Method of planes in a periodic cell: a wrong shear stress for water between silica walls, and its repair

1. Conventions and model

I want the flux P_αz(z) of α-momentum (α = x, y or z) through a plane of constant z, per unit area and time, counted positive toward +z. With this sign P_zz > 0 means compression, and a Newtonian fluid flowing along x with velocity u(z) has P_xz = −η du/dz. My first attempt, in section 2, is wrong: it applies the sign formula across a periodic boundary with no regard for images.

The cell is a rectangular box of cross-section A, height L and volume V = AL, periodic in all three directions. Stored coordinates are wrapped into 0 ≤ z_i < L. I call the plane z = 0, which is the same as z = L, the seam. The particles obey Newton's equations and have laboratory momenta p_i = m_i v_i. They interact through pair forces whose range is less than half the shortest cell edge, so particle i feels at most one image of particle j. That force is f_ij, with f_ji = −f_ij. The total pair force on i is F_i = Σ_j f_ij, and therefore Σ_i F_i = 0. Tether and thermostat forces are collected separately in G_i; they act on wall atoms and not on the water.

Angle brackets denote a time average over a run of length t_av. The state is steady, meaning that the mean rate of change of the momentum in any slab is zero, and no mean mass current flows along z. All fluxes are averages over the area A. They equal the local fluxes where the mean state does not depend on x or y.

The system is a model of water sheared between two silica slabs, with one particle per water molecule. In a cell periodic along z, two slabs make two channels. Going up from the seam I meet half of channel 2, the backward wall, channel 1, the forward wall and the other half of channel 2. The widths are h₁ = 5 nm and h₂ = 3 nm and each wall is 2 nm thick, so L = 12 nm. The tethers move the forward wall along x at +U/2 and the backward wall at −U/2, with U = 20 m/s. The temperature is T = 300 K.

I prescribe the mean state, so that the right answer is known beforehand. The assumed parameters are:

• a Newtonian viscosity η = 0.8 mPa s;
• a slip length b = 0.5 nm at each of the four wall faces;
• a number density n = 33 nm⁻³ at the two channel midplanes, where v_z is taken to be Maxwellian at T;
• a share κ = 0.1 of the shear flux at those midplanes carried by particles crossing them, the rest being carried by forces;
• a normal pressure P_N = 10 MPa in both channels, with no net external normal force on either wall.

Every number below belongs to this model and is not a property of real water or silica.

The linear velocity profile in a channel extrapolates to the wall velocity at a depth b inside each wall. The shear rates therefore have magnitudes γ₁ = U/(h₁ + 2b) = 3.33 × 10⁹ s⁻¹ and γ₂ = U/(h₂ + 2b) = 5.00 × 10⁹ s⁻¹. The velocity rises with z in channel 1 and falls with z in channel 2. With τ₁ = ηγ₁ and τ₂ = ηγ₂,

P_xz = −τ₁ = −2.67 MPa in channel 1,
P_xz = +τ₂ = 4 MPa in channel 2.   (1)

Both channels drag the forward wall back, so the external force on it per unit area is D = τ₁ + τ₂ = 6.67 MPa. On the backward wall it is −D.

2. The attempt (wrong)

I define the momentum density J_α = (1/A) Σ_i p_iα δ(z − z_i) and the external force density g_α = (1/A) Σ_i G_iα δ(z − z_i). Momentum continuity reads

∂J_α/∂t + ∂P_αz/∂z = g_α.   (2)

I transform over the whole z axis, Ĵ(k) = ∫ J exp(−ikz) dz, where the i in the product ik is the imaginary unit. Newton's equations give

∂Ĵ_α/∂t = (1/A) Σ_i (F_iα + G_iα − ik p_iα v_iz) exp(−ikz_i).

The G term cancels the transform of g_α. Replacing ∂/∂z by ik in (2) and dividing by ik leaves

P̂_αz(k) = (1/A) Σ_i [p_iα v_iz − F_iα/(ik)] exp(−ikz_i).   (3)

The first term inverts to a delta function. For the second I need the principal-value integral over all real k,

(1/2π) ∫ exp(iks)/(ik) dk = (1/π) ∫₀^∞ sin(ks)/k dk = ½ sgn(s),

with s = z − z_i. The instantaneous flux is then (1/A) Σ_i p_iα v_iz δ(z − z_i) + S(z), where

S(z) = (1/A) Σ_i ½ F_iα sgn(z_i − z).   (4)

Integrated over time, v_iz δ(z − z_i) gives +1 for each upward passage through the plane and −1 for each downward one. The mean of the delta-function term is thus

K(z) = (1/(A t_av)) Σ_crossings p_α sgn(p_z),   (5)

with the momentum taken at the moment of crossing. I leave the index α off S, K and the quantities built from them.

Now I put the wrapped coordinates and the total forces of the periodic cell into (4), count the true passages through the plane in (5), call the sum W(z), and declare

P_αz(z) = W(z) = ⟨S(z)⟩ + K(z).   (6, wrong)

I can find what W returns in the model from Newton's equations. Since the F_i sum to zero, the sum over particles below the plane is minus the sum over those above it, and S(z) is 1/A times the total pair force on the particles between z and L. That slab also receives momentum from the external forces, gains K(z) through its lower face and loses K(L) = K(0) through its upper face. In the steady state these contributions add to zero, so

W(z) = K(0) − (1/A) ⟨Σ_(z_i > z) G_iα⟩.   (7)

For a plane in channel 1 the slab contains the forward wall, whose external force per area is D. The seam is the midplane of channel 2, where the kinetic shear flux is K(0) = κτ₂. For α = x I get

W = κτ₂ − D = −τ₁ − (1 − κ)τ₂ = −6.27 MPa.   (8, wrong as a value of P_xz)

Dividing −W by γ₁ gives a viscosity of 1.88 mPa s. This is the wrong answer of the attempt: the model was built with 0.8 mPa s.

3. The symptom

Two checks fail to expose the mistake. By (7), W is constant across each channel, because no external force acts on the water, and that is what (2) demands of a steady flux. Also by (7), W rises by D across the forward wall, which is the right jump. Both checks test differences between planes, so neither can detect an added constant.

The first sign of trouble comes from channel 2. The slab above a plane in that channel contains either both walls or neither, and in both cases the external forces add to zero. Hence W = κτ₂ = 0.400 MPa there, and the viscosity comes out as κη = 0.0800 mPa s. The same fluid at the same temperature appears to have two viscosities that differ by a factor of 23.5.

The decisive symptom appears when I move the origin. I add L/2 to every z coordinate and wrap again, which changes no velocity, no separation and no force. The seam now lies at the midplane of channel 1, where K(0) = −κτ₁. Equation (7) then gives W = −κτ₁ = −0.267 MPa in channel 1, in place of −6.27 MPa. In channel 2 the slab above the plane now contains the backward wall, so W = D − κτ₁ = 6.40 MPa. The momentum passing through a given physical plane cannot depend on where I cut the cell, so W is not that flux. This test needs no knowledge of the true viscosity.

The normal component fails too. Particles with normal velocity v_z cross a plane at a rate proportional to n|v_z|, and each adds m|v_z| to the sum in (5). The Maxwell average gives K = n⟨mv_z²⟩ = nk_BT. Neither wall bears a net external normal force, so (7) returns nk_BT = 137 MPa at every plane in the water, whatever the value of P_N.

The formula itself shows where to look. For a plane just above the seam every sign in (4) is +1, so S = (1/A) Σ_i ½ F_iα = 0 in every configuration. Yet water molecules on the two sides of that plane exert forces on each other.

4. The faulty line

The faulty line is (6). Equations (3) to (5) hold for a system of finite extent along z with empty space beyond it. There the flux vanishes at both ends of the axis, which justifies replacing ∂/∂z by ik, and (4) duly gives zero outside the particles. Over one periodic cell, integration by parts gives instead

∫₀ᴸ exp(−ikz) (∂P/∂z) dz = ik P̂(k) + P(0) [exp(−ikL) − 1],   (9)

where P̂ is now the transform over the cell and I have used P(L) = P(0). By carrying (4) over unchanged I dropped the last term, which amounts to assuming that no force is transmitted through the seam.

The same fault can be seen pair by pair. Inserting F_i = Σ_j f_ij into (4) and using f_ji = −f_ij gives

S(z) = (1/A) Σ_(i<j) f_ijα [½ sgn(z_i − z) − ½ sgn(z_j − z)].   (10)

The bracket is nonzero for planes between the two stored positions. Take i near the top of the cell and j near the bottom. The force f_ij comes from the image of j just above the seam, but the sign comes from the stored j. The pair is then left out at the planes its bond cuts, and is counted with the opposite sign at all the planes it does not cut.

Three particles are enough to show this. Let 0 < z₁ < z₂ < z₃ < L, with each of the three gaps, including the one through the seam, shorter than L/2. Let φ₁, φ₂ and φ₃ be the α-components of the forces that the lower member of each bond exerts on the upper member, for the bonds 1 to 2, 2 to 3, and 3 to the image of 1. The total forces are

F₁ = φ₃ − φ₁,   F₂ = φ₁ − φ₂,   F₃ = φ₂ − φ₃.

The forces transmitted through the three gaps are φ₁, φ₂ and φ₃, whereas AS takes the values φ₁ − φ₃, φ₂ − φ₃ and 0. A uniformly compressed ring has three equal bond forces, and (4) assigns it no stress. Adding the same amount to all three φ leaves every F_i unchanged, so the missing term cannot be rebuilt from the total forces. It has to be collected from the pairs.

5. The mended derivation

A periodic flux has a Fourier series with wave numbers k_q = 2πq/L, q an integer. At these wave numbers the boundary term in (9) vanishes, and exp(−ik_q z_i) does not change when z_i is wrapped. Equation (3) therefore holds at k = k_q for q ≠ 0. At q = 0 the division by ik is not allowed, and continuity says nothing about the cell average of the flux.

The kinetic term sums to a periodic delta function. Its time average is again (5), with passages through any image of the plane counted. I call the remaining, configurational part of the flux C(z) and its average over the cell C₀. In place of the integral that gave the sign function I now have a sawtooth series, valid for |s| < L:

(1/L) Σ_(q≠0) exp(ik_q s)/(ik_q) = Σ_(q≥1) sin(2πqs/L)/(πq) = ½ sgn(s) − s/L.   (11)

Putting s = z − z_i gives

C(z) = C₀ + (1/A) Σ_i F_iα [½ sgn(z_i − z) − (z_i − z)/L].

The term proportional to z drops out because the forces sum to zero, leaving

C(z) = S(z) + C₀ − (1/V) Σ_i F_iα z_i.   (12)

To fix C₀ I use the mechanical meaning of the flux: a pair contributes at a plane when the straight segment between the two interacting images cuts it, and the contribution is the force on the upper member divided by A. Let ν_ij be the integer nearest to (z_i − z_j)/L, which is −1, 0 or +1. The image of j that acts on i lies at z_j + ν_ij L, and the true separation along z is

z_ij = z_i − z_j − ν_ij L.

The bond cuts a fraction |z_ij|/L of the planes in the cell and contributes f_ijα sgn(z_ij)/A at each of them. Averaging over planes gives the pair virial,

C₀ = (1/V) Σ_(i<j) f_ijα z_ij.   (13)

The last sum in (12) can also be written over pairs, as Σ_i F_iα z_i = Σ_(i<j) f_ijα (z_i − z_j). Subtracting it from the sum in (13) leaves −ν_ij L f_ijα for each pair, so

C(z) = S(z) − (1/A) Σ_(i<j) ν_ij f_ijα.   (14)

I check (14) plane by plane. By (10) it gives each pair the weight

w_ij(z) = ½ sgn(z_i − z) − ½ sgn(z_j − z) − ν_ij.

For ν_ij = 0 and z_i > z_j, the weight is 1 between the particles and 0 elsewhere, and f_ij is the force on the upper member. For ν_ij = +1, the weight is 0 between the stored positions and −1 above z_i or below z_j. Those are the planes that the bond through the seam cuts. Particle i is now the lower member, so −f_ij is again the force on the upper one. The remaining cases follow by exchanging the labels. Thus C(z) is the force per area transmitted across the plane, and since that description makes no mention of the seam, C does not depend on the origin.

The mended method of planes is

P_αz(z) = (1/A) ⟨Σ_i ½ F_iα sgn(z_i − z)⟩ − (1/A) ⟨Σ_(i<j) ν_ij f_ijα⟩ + (1/(A t_av)) Σ_crossings p_α sgn(p_z).   (15)

It holds for the area-averaged flux in a fixed rectangular periodic cell, with pair forces of range less than half the shortest edge and with external forces kept out of F_i.

Because S vanishes at the seam, the middle term of (15) is ⟨C(0)⟩, the mean force per area transmitted through the seam. The error of the attempt is therefore

W(z) − P_αz(z) = −⟨C(0)⟩.   (16)

It is the same at every plane, which is why both checks on differences passed, and it changes when the seam is moved, which is the symptom. In the three-particle ring the added term is φ₃/A, and it restores all three transmitted forces. If the seam lies in an empty gap wider than the range of the forces, every interacting pair has ν_ij = 0 and (15) reduces to the plain sign formula.

The crossing count needs the same care. With an unwrapped coordinate that moves from Z to Z′ in one step, the signed number of passages through the plane and its images is ⌊(Z′ − z)/L⌋ − ⌊(Z − z)/L⌋, where ⌊ ⌋ is the floor function. If I used half the change of sgn(z_i − z) with wrapped coordinates, each upward passage through the seam would add a false downward crossing at every plane, and each downward passage a false upward one. That count would return K(z) − K(0) in place of K(z).

6. Size of the error in the sheared channel

With the seam at the midplane of channel 2, the shear force per area transmitted through it is ⟨C(0)⟩ = (1 − κ)τ₂ = 3.60 MPa. Equation (16) then reproduces (8), which I obtained independently from the momentum balance of a slab. Adding the seam term to the wrong value −6.27 MPa gives −2.67 MPa in channel 1 and a viscosity of 0.800 mPa s, as the model requires. With the seam at the midplane of channel 1, the term to add is −(1 − κ)τ₁ = −2.40 MPa, and it leads to the same fluxes.

The shear flux P_xz from (15) is plotted across the cell with the wrong result W for both positions of the seam, all against the original z, so that channel 1 lies in the middle; only for the drawing, I spread the external force evenly through each wall. All three curves are flat in the channels and change by D = 6.67 MPa across each wall, which is why the checks on differences pass. The wrong curves are shifted as a whole, down by 3.60 MPa with the seam in channel 2 and up by 2.40 MPa with the seam in channel 1.

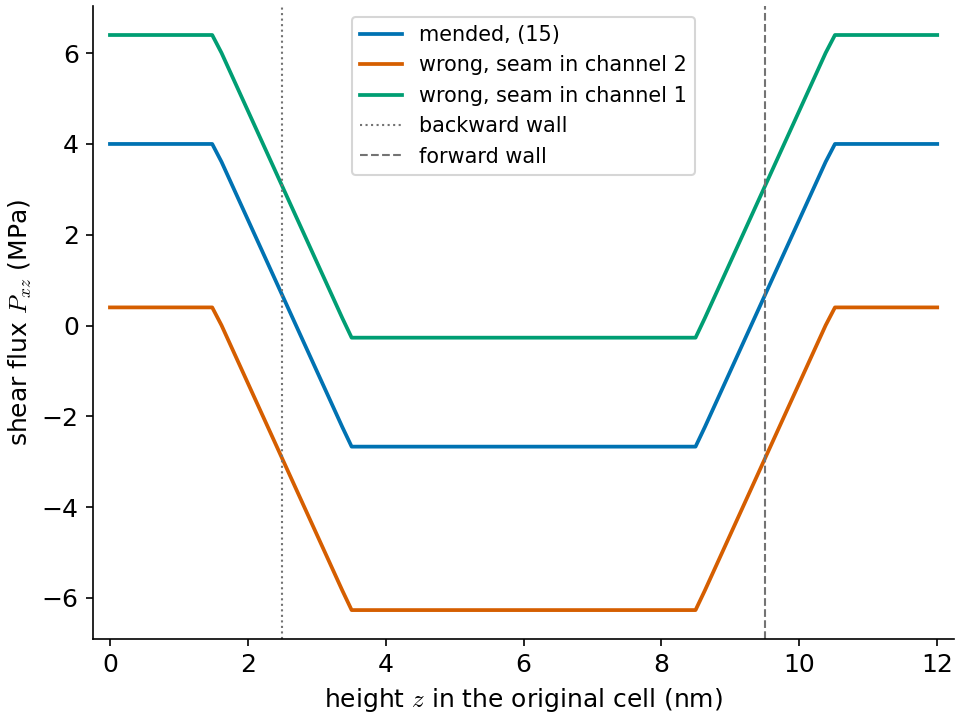

The values in MPa are:

Quantity | mended, (15) | wrong, seam in channel 2 | wrong, seam in channel 1
P_xz in channel 1 | −2.67 | −6.27 | −0.267
P_xz in channel 2 | 4 | 0.400 | 6.40
P_zz in either channel | 10 | 137 | 137

For the original position of the seam, the relative error in the shear stress of channel 1, and so in its viscosity, is

ε = (1 − κ)τ₂/τ₁ = (1 − κ)(h₁ + 2b)/(h₂ + 2b) = 135 %.   (17)

The attempt overestimates both by a factor of 2.35. Neither A nor t_av appears in (17), so a larger cross-section or a longer run leaves the error unchanged. For equal channels ε = 1 − κ = 90 % at any width. Bringing ε down to 1 % by increasing h₂ at fixed h₁ would take h₂ = (1 − κ)(h₁ + 2b)/ε − 2b = 539 nm.

For the normal component the seam term is ⟨C(0)⟩ = P_N − nk_BT = −127 MPa. It is negative, so in this model the forces across the midplane are on balance attractive. Leaving it out raises the reported pressure from 10 MPa to 137 MPa, a factor of 13.7. This error contains neither channel width, so increasing h₂ at fixed n and P_N does not reduce it.

If the crossings are also counted from wrapped signs, K(0) is lost along with ⟨C(0)⟩ and the formula returns P_αz(z) − P_αz(0). The normal pressure in the water then reads zero. The shear flux in channel 1 reads −D = −6.67 MPa, which charges the drag of both channels to one of them and gives a viscosity of η(1 + τ₂/τ₁) = 2 mPa s in place of 0.8 mPa s.